# Critical depth for complete suppressor depletion in a via

**Conventions for all problems.** A cylindrical via of radius $a$ and depth $H$ is filled with electrolyte. The coordinate $z$ runs from the mouth ($z=0$) to the bottom ($z=H$). The suppressor moves by diffusion alone, with constant diffusivity $D$, and the geometry is held fixed. $C(z)$ is the suppressor concentration averaged over the cross-section, and $C(0)=C_0$.

The sidewall is passivated by adsorbed suppressor, but it still consumes suppressor. The wall law is:

- where $C>0$, the wall takes up the constant flux $w$ (amount per wall area and time);
- where $C=0$, it takes up what arrives, which lies between $0$ and $w$.

An *inert* bottom takes up nothing.

---

## Problem 1. Balance on a slice

Derive the steady equation for $C(z)$ where $C>0$.

### Solution

The downward diffusive flow through the cross-section at $z$ is

$$\Phi(z)=-\pi a^2 D\,\frac{dC}{dz}.$$

A slice of height $dz$ has wall area $2\pi a\,dz$ and loses $2\pi a w\,dz$ per unit time. In the steady state the flow decreases by this amount:

$$\Phi(z)-\Phi(z+dz)=2\pi a w\,dz .$$

Dividing by $dz$ gives $\pi a^2 D\,C''=2\pi a w$, hence

$$\boxed{\,C''=\frac{2w}{aD}\,}$$

The right side is a positive constant. The profile is therefore a parabola that is convex in $z$.

---

## Problem 2. The depth at which an inert bottom runs out

The bottom is inert. Find $C(z)$ while suppressor is present everywhere, and the depth $H$ at which the concentration at the bottom reaches zero.

### Solution

No suppressor enters the bottom, so $C'(H)=0$. One integration of the slice equation gives

$$C'(z)=-\frac{2w}{aD}(H-z).$$

A second integration, with $C(0)=C_0$, gives

$$C(z)=C_0-\frac{w}{aD}\left(2Hz-z^2\right).$$

Since $C'<0$ above the bottom, the lowest value is at $z=H$:

$$C(H)=C_0-\frac{wH^2}{aD}.$$

It vanishes when $H$ equals

$$\boxed{\,z_c=\sqrt{\frac{aDC_0}{w}}\,}$$

In terms of $z_c$ the bottom concentration is $C(H)=C_0(1-H^2/z_c^2)$. It is positive for $H<z_c$. For $H>z_c$ the formula would give a negative concentration, so the assumption that suppressor is present everywhere fails there.

The critical depth grows as $\sqrt a$. The critical ratio of depth to diameter is

$$\frac{z_c}{2a}=\frac12\sqrt{\frac{DC_0}{wa}},$$

which grows as $a$ decreases. At fixed $w$, a narrower via thus has a smaller critical depth but a larger critical aspect ratio.

---

## Problem 3. The profile in a deeper via

Let $H>z_c$, with an inert bottom. Show that suppressor reaches the depth $z_c$ and no farther, and find the profile.

### Solution

**A zero exists.** If $C$ were positive everywhere, Problem 2 would give $C(H)<0$, a contradiction. Let $p$ be the smallest depth at which $C=0$.

**Nothing lies below it.** Suppose $C>0$ on some interval below $p$. There are two cases.

1. The interval lies between two zeros of $C$. A convex function lies on or below its chord, which is zero here, so $C\le 0$ inside. This contradicts $C>0$.
2. The interval starts at a zero and extends to the bottom. There $C'(H)=0$ and $C'$ increases with $z$, so $C'<0$ above the bottom. $C$ then falls from zero to negative values, again a contradiction.

Hence $C=0$ for all $z\ge p$.

**The slope at the front is zero.** If $p<H$, a nonzero slope just above $p$ would deliver a finite flow to a ring of zero height. The wall takes up at most $w$ per area, so such a ring takes up nothing, and $C'(p)=0$. If $p=H$, the inert bottom gives the same condition.

**The profile.** Integrating the slice equation upward from $C(p)=C'(p)=0$ gives

$$C(z)=\frac{w}{aD}(p-z)^2 .$$

The mouth condition $C(0)=C_0$ gives $p^2=aDC_0/w$, so $p=z_c$ and

$$\boxed{\,C(z)=C_0\left(1-\frac{z}{z_c}\right)^2\ \ (z\le z_c),\qquad C(z)=0\ \ (z\ge z_c)\,}$$

**Check by total balance.** The inflow at the mouth is $\pi a^2D\cdot 2C_0/z_c$. The wall above the front consumes $2\pi a z_c w$. With $w=aDC_0/z_c^2$ both equal $2\pi a^2DC_0/z_c$.

---

## Problem 4. A bottom that also consumes suppressor

The bottom now takes up the flux $sw$, with $s>0$, where $C(H)>0$. Where $C(H)=0$ it takes up what arrives, between $0$ and $sw$. At what depth does the bottom run out, and at what depth does the sidewall begin to run out?

### Solution

**Bottom supplied.** The bottom condition is $-D\,C'(H)=sw$. Its extra flow crosses every section of the via and adds a linear term to the profile of Problem 2:

$$C(z)=C_0-\frac{w}{aD}(2Hz-z^2)-\frac{sw}{D}z .$$

At the bottom,

$$C(H)=C_0-\frac{wH^2}{aD}-\frac{swH}{D}.$$

Setting this to zero and multiplying by $aD/w$ gives $H^2+saH-z_c^2=0$. The positive root is

$$H_b=\sqrt{z_c^2+\frac{s^2a^2}{4}}-\frac{sa}{2}<z_c .$$

**Bottom depleted, sidewall supplied.** For $H>H_b$ set $C(H)=0$. The parabola through $C(0)=C_0$ and $C(H)=0$ is

$$C(z)=C_0-\left(\frac{C_0}{H}+\frac{wH}{aD}\right)z+\frac{w}{aD}z^2 .$$

The flux that arrives at the bottom is

$$J_b=-D\,C'(H)=\frac{DC_0}{H}-\frac{wH}{a}=\frac{DC_0}{H}\left(1-\frac{H^2}{z_c^2}\right).$$

It decreases with $H$, from $sw$ at $H=H_b$ to zero at $H=z_c$. In this whole range the bottom law is obeyed. The profile is convex and has $C'(H)\le0$, so $C>0$ at every depth above the bottom.

**Sidewall depleted.** For $H>z_c$ the last formula would require a negative $J_b$, that is, a bottom that releases suppressor. The front of Problem 3 then forms at $z_c$, and nothing reaches the bottom.

The two thresholds therefore have different meanings:

| Depth | Bottom | Sidewall |
|---|---|---|
| $H<H_b$ | supplied in full | supplied everywhere |
| $H_b<H<z_c$ | supplied in part, $C(H)=0$ | supplied everywhere above the bottom |
| $H>z_c$ | receives nothing | depleted below $z_c$ |

The critical depth $z_c$ for the sidewall does not depend on $s$.

---

## Problem 5. Concentration at the wall itself

The wall touches the solution at $r=a$, where the concentration is below the average. For an inert bottom, find the depth at which the concentration at the wall first reaches zero. At the mouth, the average over the cross-section is $C_0$ and the radial shape is the same as at other depths.

### Solution

Write the local concentration as $c(r,z)=C(z)+f(r)$, where $f$ has zero average over the cross-section. Steady diffusion requires

$$\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)=-C''=-\frac{2w}{aD}.$$

The solution that is regular on the axis and has zero average is

$$f(r)=\frac{w}{2aD}\left(\frac{a^2}{2}-r^2\right).$$

Its flux into the wall is $-D f'(a)=w$, as required. The average $C(z)$ is the parabola of Problem 2, and $C'(H)=0$ satisfies the condition at the inert bottom for every $r$.

The lowest concentration is in the bottom corner:

$$c(a,H)=C_0-\frac{wH^2}{aD}-\frac{wa}{4D}=\frac{w}{aD}\left(z_c^2-H^2-\frac{a^2}{4}\right).$$

It vanishes at

$$\boxed{\,H_w=\sqrt{z_c^2-\frac{a^2}{4}}\,}$$

provided $z_c>a/2$.

---

## Problem 6. Leakage growth, burial and potential

Leakage growth is the deposition of copper through the adsorbed suppressor layer, with current density magnitude $j$. Each $\mathrm{Cu^{2+}}$ ion takes two electrons, and one suppressor molecule is buried for every $N$ deposited copper atoms. The model assumes that

- $N$ is constant, and the wall is fully covered wherever $C>0$;
- $j$ is uniform along the covered wall;
- $j=j_1\exp[\beta F\Delta/(RT)]$, where $\Delta$ is the increase of the cathodic overpotential in magnitude above a reference state with leakage $j_1$.

A raised potential means $\Delta>0$: the electrode potential is made more negative. Find $w$, $z_c(\Delta)$ and the increase $\Delta_c$ at which a via of depth $H<z_c(0)$ begins to have a depleted sidewall. What is the state of the wall below $z_c$?

### Solution

Copper is deposited at the rate $j/(2F)$ per area, in moles. In the steady state the wall takes up as much suppressor as it buries:

$$w=\frac{j}{2FN}.$$

Insertion in the critical depth gives

$$z_c=\sqrt{\frac{2FN\,aDC_0}{j}},\qquad z_c(\Delta)=z_c(0)\,\exp\left(-\frac{\beta F\Delta}{2RT}\right).$$

The factor 2 in the denominator of the exponent comes from the square root. Setting $z_c(\Delta_c)=H$ yields

$$\boxed{\,\Delta_c=\frac{2RT}{\beta F}\ln\frac{z_c(0)}{H}\,}$$

Below $z_c$ no suppressor arrives. Growth buries suppressor at a positive rate wherever some is adsorbed, so a steady state without supply has no adsorbed suppressor. The wall below $z_c$ is unsuppressed.

---

## Problem 7. Narrow copper via at raised potential

A copper via has radius 1 µm and depth 25 µm. The temperature is 298 K, and the cathodic overpotential is raised by 100 mV. The model uses these assumed parameters:

- suppressor diffusivity $D$ = 100 µm²/s and mouth concentration $C_0$ = 0.01 mol/m³;
- reference leakage $j_1$ = 5 A/m² and transfer coefficient $\beta$ = 0.5;
- $N$ = 50000 copper atoms per buried suppressor molecule;
- molar volume of the deposit $V_m$ = 7 cm³/mol.

The bottom carries the same leakage and burial as the covered sidewall, so $s=1$ in Problem 4.

(a) Is the via supplied with suppressor in the reference state and at the raised potential?
(b) At what increase of overpotential does the sidewall begin to run out?
(c) Which radius, or which mouth concentration, would bring $z_c$ back to the full depth at the raised potential?
(d) How far does the covered wall advance during the diffusion time $z_c^2/D$?

### Solution

**(a)** The overpotential step multiplies the leakage and the burial flux by $\exp[\beta F\Delta/(RT)]$ = 7.01. The critical depth is divided by the square root of this factor, 2.65.

| Quantity | Reference | Raised potential |
|---|---|---|
| leakage $j$ (A/m²) | 5 | 35.0 |
| burial flux $w$ (mol m⁻² s⁻¹) | 5.18 × 10⁻¹⁰ | 3.63 × 10⁻⁹ |
| critical depth $z_c$ (µm) | 43.9 | 16.6 |

In the reference state the bottom would run out at $H_b$ = 43.4 µm. The via is shallower than this, so sidewall and bottom are both supplied. The bottom concentration is

$$C(H)=C_0\left(1-\frac{H^2}{z_c^2}\right)-\frac{wH}{D},$$

which equals 0.00663 mol/m³.

At the raised potential $z_c$ is smaller than the depth of the via. The suppressor falls to zero at 16.6 µm, and the lowest 8.41 µm of the sidewall are unsuppressed. This is a fraction 0.336 of the depth. The bottom receives no suppressor either.

The radial correction of Problem 5, evaluated at the raised potential for an inert bottom, shortens the critical depth by 7.53 nm.

**(b)** The formula of Problem 6 gives $\Delta_c$ = 57.9 mV. The applied increase exceeds it, in agreement with (a).

The critical depth falls steadily as the overpotential is raised, and it crosses the depth of the via at $\Delta_c$. To the right of the crossing, the vertical distance between the line $H$ and the curve is the length of unsuppressed sidewall. The curve shows $z_c(\Delta)$ for a radius of 1 µm and a mouth concentration of 0.01 mol/m³, with the other parameters also held at the values above.

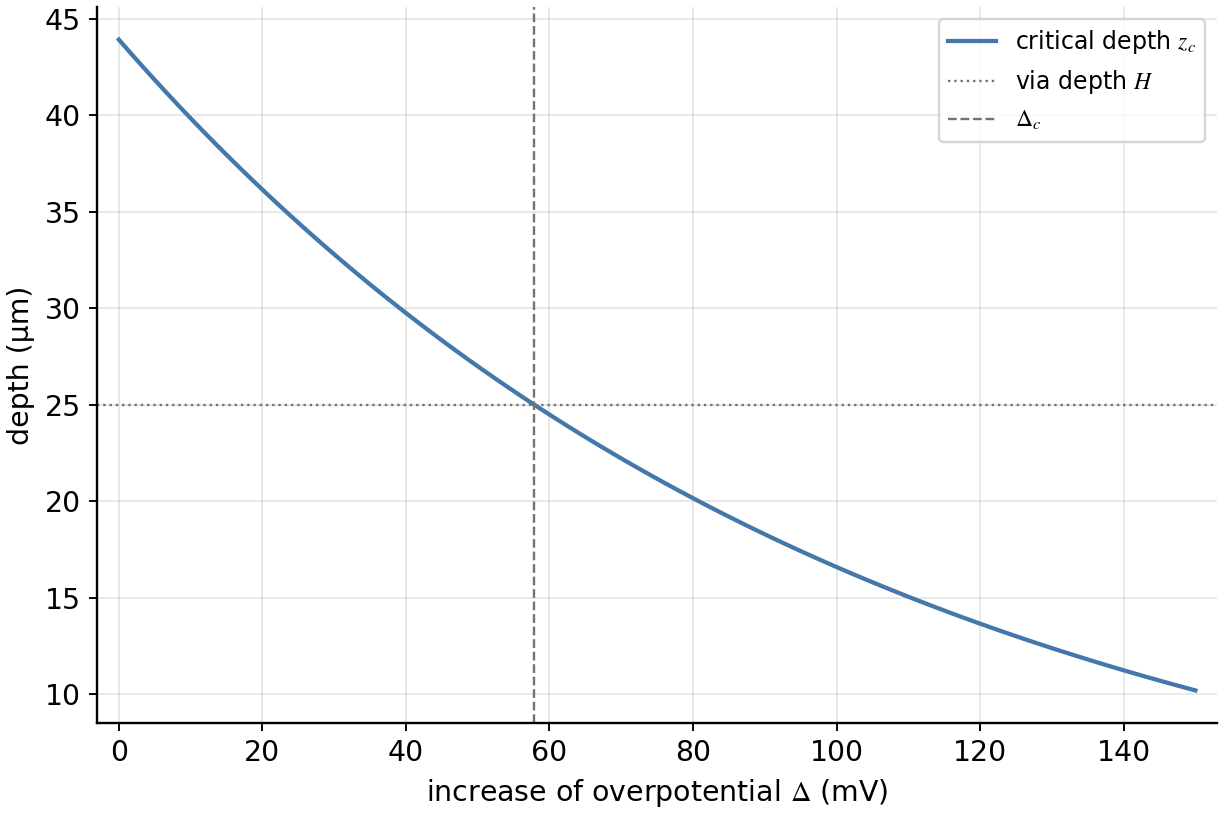

**(c)** The condition $z_c=H$ reads $aDC_0=wH^2$. With the other parameters unchanged, it is met by either

- a radius $a=wH^2/(DC_0)$ = 2.27 µm, or
- a mouth concentration $C_0=wH^2/(aD)$ = 0.0227 mol/m³.

Either change supplies the whole sidewall above the bottom. By Problem 4, the bottom itself receives no flux exactly at $H=z_c$.

**(d)** The covered wall advances at the speed $v=V_mj/(2F)$. During the time $z_c^2/D$ it moves by the following fraction of the radius:

$$\frac{v z_c^2}{aD}=\frac{vC_0}{w}=N V_m C_0 .$$

The current density cancels, so the fraction is the same in both states. Its value is 0.00350. For the covered wall, this is the relative change of radius that the fixed geometry leaves out over one diffusion time.

**Result.** In this model, the raised potential moves the via from full supply to a suppressed upper part and an unsuppressed lower part, with the boundary at

$$z_c=\sqrt{\frac{aDC_0}{w}} .$$